Appendix A. Series resistance of a capacitor with two resistive plates fed from opposite ends

A.1 Premises and conventions

Two rectangular plates of length L and width W lie one above the other, separated by an insulator of thickness d. The coordinate x runs along the length from 0 to L, and u = x/L is its dimensionless form. Terminal A is joined to plate 1 at the edge u = 0, and terminal B to plate 2 at the opposite edge u = 1. The impedance between A and B is derived from five premises.

(i) Each plate is an ohmic sheet whose potential depends on x alone. The sheet resistances ρ₁ and ρ₂ are positive, uniform and independent of frequency and voltage. The end-to-end resistances are R₁ = ρ₁L/W and R₂ = ρ₂L/W.

(ii) The insulator is linear and lossless, with relative permittivity εᵣ. The charge per unit area on plate 1 is c = ε₀εᵣ/d times the local voltage between the plates, and plate 2 carries the opposite charge. The total capacitance is C = cWL.

(iii) The model contains no fringing field, no space-charge layer in the plates and no coupling to a substrate or other third conductor.

(iv) Magnetic induction is left out, so that the electric field is the gradient of a potential.

(v) Each terminal contacts the full width of its edge without resistance. No current crosses the remaining edges.

All signals are sinusoidal, with angular frequency ω > 0, and are written as complex peak amplitudes multiplying exp(jωt), where j² = −1. An asterisk denotes the complex conjugate. The plate potentials are V₁(u) and V₂(u), and v = V₁ − V₂ is the local voltage across the insulator. The plate currents I₁(u) and I₂(u) are both counted positive in the direction of increasing u. A current I enters at A.

The impedance Z, the series resistance Rₛ, the series capacitance Cₛ and the quality factor Q are defined by

Z = [V₁(0) − V₂(1)]/I = Rₛ + 1/(jωCₛ),  Q = −Im Z/Re Z = 1/(ωCₛRₛ),  (A1)

with Rₛ and Cₛ real. We use the abbreviations

R = R₁ + R₂,  Rₚ = R₁R₂/R,  δ = (R₁ − R₂)/R,  (A2)

Ω = ωRC,  θ = √(Ω/2),  g = (1 + j)θ.  (A3)

Thus Rₚ is the resistance of the two plates in parallel, the asymmetry δ lies between −1 and 1, and g is the root of g² = jωRC with positive real part. The results below hold under premises (i) to (v), and the limits of low and high frequency are the limits Ω → 0 and Ω → ∞ of this model.

A.2 Equations for the plates

A slice of extent du has resistance R₁du in plate 1, resistance R₂du in plate 2 and capacitance C du between them. Ohm's law for each plate gives

dV₁/du = −R₁I₁,  dV₂/du = −R₂I₂.  (A4)

The slice stores the charge Cv du on plate 1 and the opposite charge on plate 2. Conservation of charge requires the current in plate 1 to fall across the slice by jωCv du, and the current in plate 2 to rise by the same amount:

dI₁/du = −jωCv,  dI₂/du = +jωCv.  (A5)

Adding these equations shows that I₁ + I₂ is independent of u. At u = 0 plate 1 carries the terminal current and the edge of plate 2 is open, so the sum equals I. At u = 1 the edge of plate 1 is open, and the whole current leaves through plate 2. Hence

I₁(u) + I₂(u) = I,  I₁(0) = I,  I₁(1) = 0.  (A6)

Subtracting the second of equations (A4) from the first and eliminating I₂ with (A6) gives

dv/du = −R₁I₁ + R₂I₂ = R₂I − RI₁.  (A7)

The right side vanishes when the current divides as it would between two resistors in parallel, that is, when I₁ = IR₂/R. We measure the departure from this division by a current J(u), defined through

I₁ = IR₂/R + J,  I₂ = IR₁/R − J.  (A8)

Equation (A7) becomes dv/du = −RJ, and (A5) becomes dJ/du = −jωCv. Differentiating the latter and inserting the former yields a homogeneous equation, whose boundary values follow from (A6):

d²J/du² = g²J,  J(0) = IR₁/R,  J(1) = −IR₂/R.  (A9)

A.3 Currents and voltage

The zeros of the hyperbolic sine lie on the imaginary axis. Since Re g > 0, sinh g is not zero, and sinh(gu) and sinh(g(1 − u)) are independent solutions of the differential equation in (A9). The first vanishes at u = 0 and the second at u = 1, so each boundary value fixes one coefficient. The unique solution is

J(u) = I [R₁ sinh(g(1 − u)) − R₂ sinh(gu)]/(R sinh g).  (A10)

The voltage across the insulator follows from v = −(dJ/du)/(jωC). With 1/(jωC) = R/g² this gives

v(u) = I [R₁ cosh(g(1 − u)) + R₂ cosh(gu)]/(g sinh g).  (A11)

A.4 Terminal impedance

By premise (iv) the terminal voltage may be summed along any path from A to B. We cross the insulator at u = 0 and then follow plate 2 to u = 1. The second of equations (A4) gives the drop along that plate, so that

ZI = v(0) + V₂(0) − V₂(1) = v(0) + R₂ ∫₀¹ I₂ du.  (A12)

From (A11), the first term is v(0) = I(R₁ cosh g + R₂)/(g sinh g). For the second, both sinh(gu) and sinh(g(1 − u)) have the integral (cosh g − 1)/g over the interval from 0 to 1. Equations (A8) and (A10) then give

∫₀¹ I₂ du = IR₁/R − I(R₁ − R₂)(cosh g − 1)/(R g sinh g).  (A13)

Inserting both terms in (A12) and bringing the hyperbolic parts over a common denominator, we find

Z = Rₚ + [R(R₁ cosh g + R₂) − R₂(R₁ − R₂)(cosh g − 1)]/(R g sinh g).

In the bracket, the coefficient of cosh g is RR₁ − R₂(R₁ − R₂) = R₁² + R₂². The remaining terms add up to RR₂ + R₂(R₁ − R₂) = 2R₁R₂. The impedance is therefore

Z = R₁R₂/R + [(R₁² + R₂²) cosh g + 2R₁R₂]/(R g sinh g),  g² = jωRC.  (A14)

This expression is even in g, so it does not depend on the choice of root. It is also unchanged when R₁ and R₂ are exchanged. In the limit R₂ → 0 it reduces to R₁(coth g)/g, the impedance of one resistive plate facing an equipotential one.

A.5 Real and imaginary parts

From (A2), R₁ = R(1 + δ)/2 and R₂ = R(1 − δ)/2. It follows that R₁² + R₂² = R²(1 + δ²)/2 and 2R₁R₂ = R²(1 − δ²)/2. The bracket in (A14) is then (R²/2)[(cosh g + 1) + δ²(cosh g − 1)]. The half-angle identities (cosh g + 1)/sinh g = coth(g/2) and (cosh g − 1)/sinh g = tanh(g/2) give

Z/R = (1 − δ²)/4 + [coth(g/2) + δ² tanh(g/2)]/(2g).  (A15)

For g = (1 + j)θ, the addition theorems of the hyperbolic functions yield

coth(g/2) = (sinh θ − j sin θ)/(cosh θ − cos θ),

tanh(g/2) = (sinh θ + j sin θ)/(cosh θ + cos θ).

Multiplying by 1/(2g) = (1 − j)/(4θ) and separating real and imaginary parts, we obtain

Rₛ/R = (1 − δ²)/4 + [(sinh θ − sin θ)/(cosh θ − cos θ) + δ²(sinh θ + sin θ)/(cosh θ + cos θ)]/(4θ),  (A16)

−Im Z/R = [(sinh θ + sin θ)/(cosh θ − cos θ) + δ²(sinh θ − sin θ)/(cosh θ + cos θ)]/(4θ).  (A17)

Equation (A16) is the series resistance at any frequency. Since sinh θ > |sin θ| for θ > 0, the right side of (A17) is positive: the reactance is capacitive, and Cₛ is positive.

A.6 Series resistance and Joule heat

Consider the quantity S(u) = V₁I₁* + V₂I₂*. Differentiating it with (A4) and the complex conjugate of (A5) gives

dS/du = −R₁|I₁|² − R₂|I₂|² + jωC|v|².

By (A6), S(0) = V₁(0)I* and S(1) = V₂(1)I*, so that S(0) − S(1) = Z|I|². Integration from 0 to 1 and separation of the real part give

Rₛ|I|² = R₁ ∫₀¹ |I₁|² du + R₂ ∫₀¹ |I₂|² du.  (A18)

The mean power Rₛ|I|²/2 is thus the sum of the Joule heat released per unit time in the two plates. When (A8) is inserted, the terms linear in J carry the coefficients R₁R₂/R and −R₂R₁/R and cancel. What remains is

Rₛ = Rₚ + R ∫₀¹ |J/I|² du.  (A19)

The current J is continuous and differs from zero at the ends, by (A9). Therefore Rₛ > Rₚ at every finite frequency, and the excess measures the heat caused by the departure from parallel division.

A.7 Monotonic dependence on frequency

The Mittag-Leffler expansions

(coth g)/g = 1/g² + 2 Σ 1/(g² + n²π²),

1/(g sinh g) = 1/g² + 2 Σ (−1)ⁿ/(g² + n²π²)

hold wherever sinh g is not zero. Here and below, sums run over n = 1, 2, 3, and so on. We insert both expansions in (A14). The terms in 1/g² combine to (R₁ + R₂)²/(Rg²) = 1/(jωC). The term of order n acquires the factor R₁² + R₂² + 2(−1)ⁿR₁R₂ = R²wₙ, where wₙ = 1 for even n and wₙ = δ² for odd n. With g² = jΩ,

Z = 1/(jωC) + Rₚ + 2R Σ wₙ/(n²π² + jΩ).  (A20)

The real and imaginary parts of this equation are

Rₛ = Rₚ + 2R Σ wₙ n²π²/(n⁴π⁴ + Ω²),  (A21)

C/Cₛ = 1 + 2Ω² Σ wₙ/(n⁴π⁴ + Ω²).  (A22)

No term of the sum in (A21) increases with Ω, and the even terms decrease strictly. The series resistance of a given capacitor therefore falls strictly as the frequency rises. Each term of that sum is also at most 1/(n²π²), whatever the value of Ω. By the Weierstrass test the series converges uniformly, and both frequency limits may be taken term by term.

A.8 Low frequency

The sums of 1/(nπ)², 1/(nπ)⁴ and 1/(nπ)⁶ are 1/6, 1/90 and 1/945, by Euler's values of the zeta function. Writing n = 2m shows that the even terms supply the fractions 1/4, 1/16 and 1/64 of these totals. Weighting the odd remainder by δ² gives

2 Σ wₙ/(nπ)² = (1 + 3δ²)/12,
2 Σ wₙ/(nπ)⁴ = (1 + 15δ²)/720,
2 Σ wₙ/(nπ)⁶ = (1 + 63δ²)/30240.  (A23)

As Ω → 0, equation (A21) tends to R(1 − δ²)/4 + R(1 + 3δ²)/12. The asymmetry cancels, and

Rₛ → (R₁ + R₂)/3  as Ω → 0.  (A24)

The factor 1/3 also follows from the currents. For g → 0, equations (A8) and (A10) give I₁ = I(1 − u) and I₂ = Iu, so the current passes from one plate to the other uniformly along the length. The integrals of (1 − u)² and u² are both 1/3, and (A18) assigns R₁/3 to plate 1 and R₂/3 to plate 2.

To bound the departure from this limit, we subtract (A21) from its value at Ω = 0:

R/3 − Rₛ = 2RΩ² Σ wₙ/[n²π²(n⁴π⁴ + Ω²)].  (A25)

For n ≥ 1, the factor n⁴π⁴ + Ω² lies between n⁴π⁴ and n⁴π⁴(1 + Ω²/π⁴). The third sum in (A23) then gives, at every frequency,

η/(1 + Ω²/π⁴) ≤ 1 − 3Rₛ/R ≤ η,  η = (1 + 63δ²)Ω²/10080.  (A26)

The two bounds merge as Ω → 0, so η is the leading fractional correction. In the same way, (A22) and the second sum in (A23) give

C/Cₛ = 1 + (1 + 15δ²)Ω²/720 + O(Ω⁴).  (A27)

From (A1), Q = (3/Ω)(C/Cₛ)(R/(3Rₛ)). The last two factors exceed unity and tend to it at low frequency, where consequently

Q ≈ 3/Ω = 3/[ω(ρ₁ + ρ₂)cL²].  (A28)

The width has dropped out, because R is proportional to L/W and C to LW. Since δ is independent of the width as well, (A16) and (A17) show that Q is independent of W at every frequency.

A.9 High frequency

As Ω → ∞, every term of the sum in (A21) vanishes, and

Rₛ → R₁R₂/(R₁ + R₂)  as Ω → ∞.  (A29)

The approach to this limit follows on writing cosh g = sinh g + exp(−g) in (A14):

Z = Rₚ + (R₁² + R₂²)/(Rg) + Δ,

Δ = [(R₁² + R₂²) exp(−g) + 2R₁R₂]/(R g sinh g).

Because |exp(−g)| < 1, the modulus of the bracket is at most R². In the denominator, |g| = √Ω and |sinh g|² = sinh²θ + sin²θ ≥ sinh²θ. With Re(1/g) = 1/(2θ), we obtain

Rₛ = Rₚ + (R₁² + R₂²)/(2Rθ) + Re Δ,  |Δ| ≤ R/(√Ω sinh θ).  (A30)

The remainder falls exponentially with θ, so the excess over Rₚ decays as the inverse square root of the frequency.

For large θ, equation (A10) becomes J ≈ (I/R)[R₁ exp(−gu) − R₂ exp(−g(1 − u))]. The current J is then confined to two end regions, in which its amplitude decays over the length L/θ. Between these regions J tends to zero and the plates conduct in parallel, which accounts for Rₚ. In (A19) the two exponentials contribute R₁²/(2Rθ) and R₂²/(2Rθ), which together form the second term of (A30).

Combining the two limits with the monotonic decrease gives, at every finite nonzero frequency,

R₁R₂/(R₁ + R₂) < Rₛ < (R₁ + R₂)/3.  (A31)

The ratio of the lower limit to the upper one is 3(1 − δ²)/4. It takes its largest value, 3/4, for plates of equal resistance.

At what frequency does the series resistance pass from one limit to the other? The figure shows Rₛ/R from (A16) against Ω for equal plates (δ = 0), for δ = 1/2 and for the limit δ → 1, in which plate 2 is equipotential. All three curves stay close to 1/3 while Ω is of order unity or less and then fall toward Rₚ/R = (1 − δ²)/4, earlier and further the more unequal the plates are.

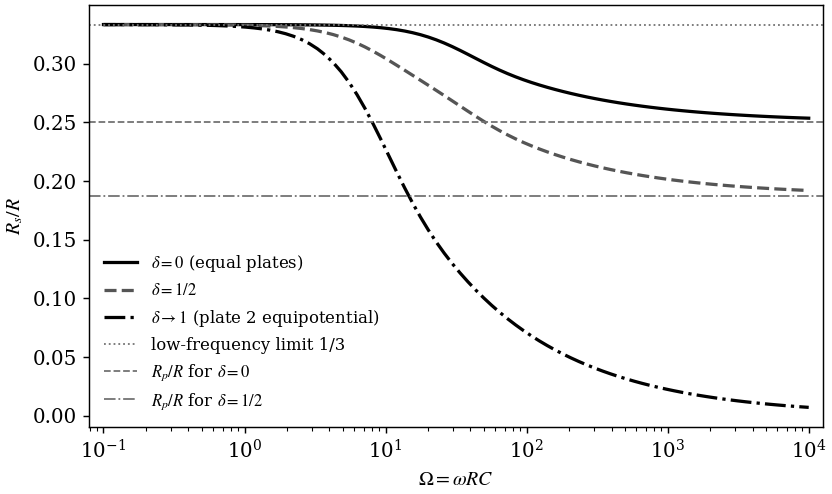

A.10 Numerical illustration

Consider a model poly-insulator-poly capacitor with doped silicon plates at a frequency of 100 MHz. All its parameters are assumed, and the results are those of the model. The assumed sheet resistances are ρ₁ = 90 ohms per square and ρ₂ = 30 ohms per square. The insulator has an assumed thickness d = 25 nm and an assumed relative permittivity εᵣ = 4. The assumed plate dimensions are L = 200 μm and W = 50 μm.

Premises (i) and (ii) give R₁ = 360 ohms, R₂ = 120 ohms and C = 14.2 pF. Hence δ = 0.50, Ω = 4.27 and θ = 1.46. The limits in (A31) are Rₚ = 90.0 ohms and R/3 = 160.0 ohms. Equations (A16) and (A17) give

Rₛ = 155.9 ohms,  −Im Z = 124.2 ohms,

so that Cₛ = 12.8 pF and Q = 0.797. Numerical integration of the two terms in (A18) assigns 111.1 ohms to plate 1 and 44.7 ohms to plate 2. The series resistance lies 2.58 percent below R/3, between the bounds of 2.55 and 3.03 percent set by (A26).

The same plate area can be laid out with other assumed lengths. This leaves C and δ unchanged, while R and Ω both scale as L². At the same frequency, (A16) and (A17) give the following values.

L (μm) | W (μm) | Ω | Rₚ (ohms) | Rₛ (ohms) | R/3 (ohms) | Q
50 | 200 | 0.267 | 5.625 | 9.999 | 10.00 | 11.2
100 | 100 | 1.07 | 22.50 | 39.92 | 40.00 | 2.83
200 | 50 | 4.27 | 90.00 | 155.9 | 160.0 | 0.797
400 | 25 | 17.1 | 360.0 | 551.0 | 640.0 | 0.355
800 | 12.5 | 68.4 | 1440 | 1852 | 2560 | 0.222

For the shortest layout, (A26) limits the fractional departure from R/3 to 1.2 × 10⁻⁴, and the low-frequency form (A28) gives Q ≈ 11.2. For the longest, R/3 exceeds the series resistance by 38 percent. There the first two terms of the high-frequency form (A30) give 1851 ohms, which differs from the tabulated series resistance by less than the remainder bound of 5.4 ohms.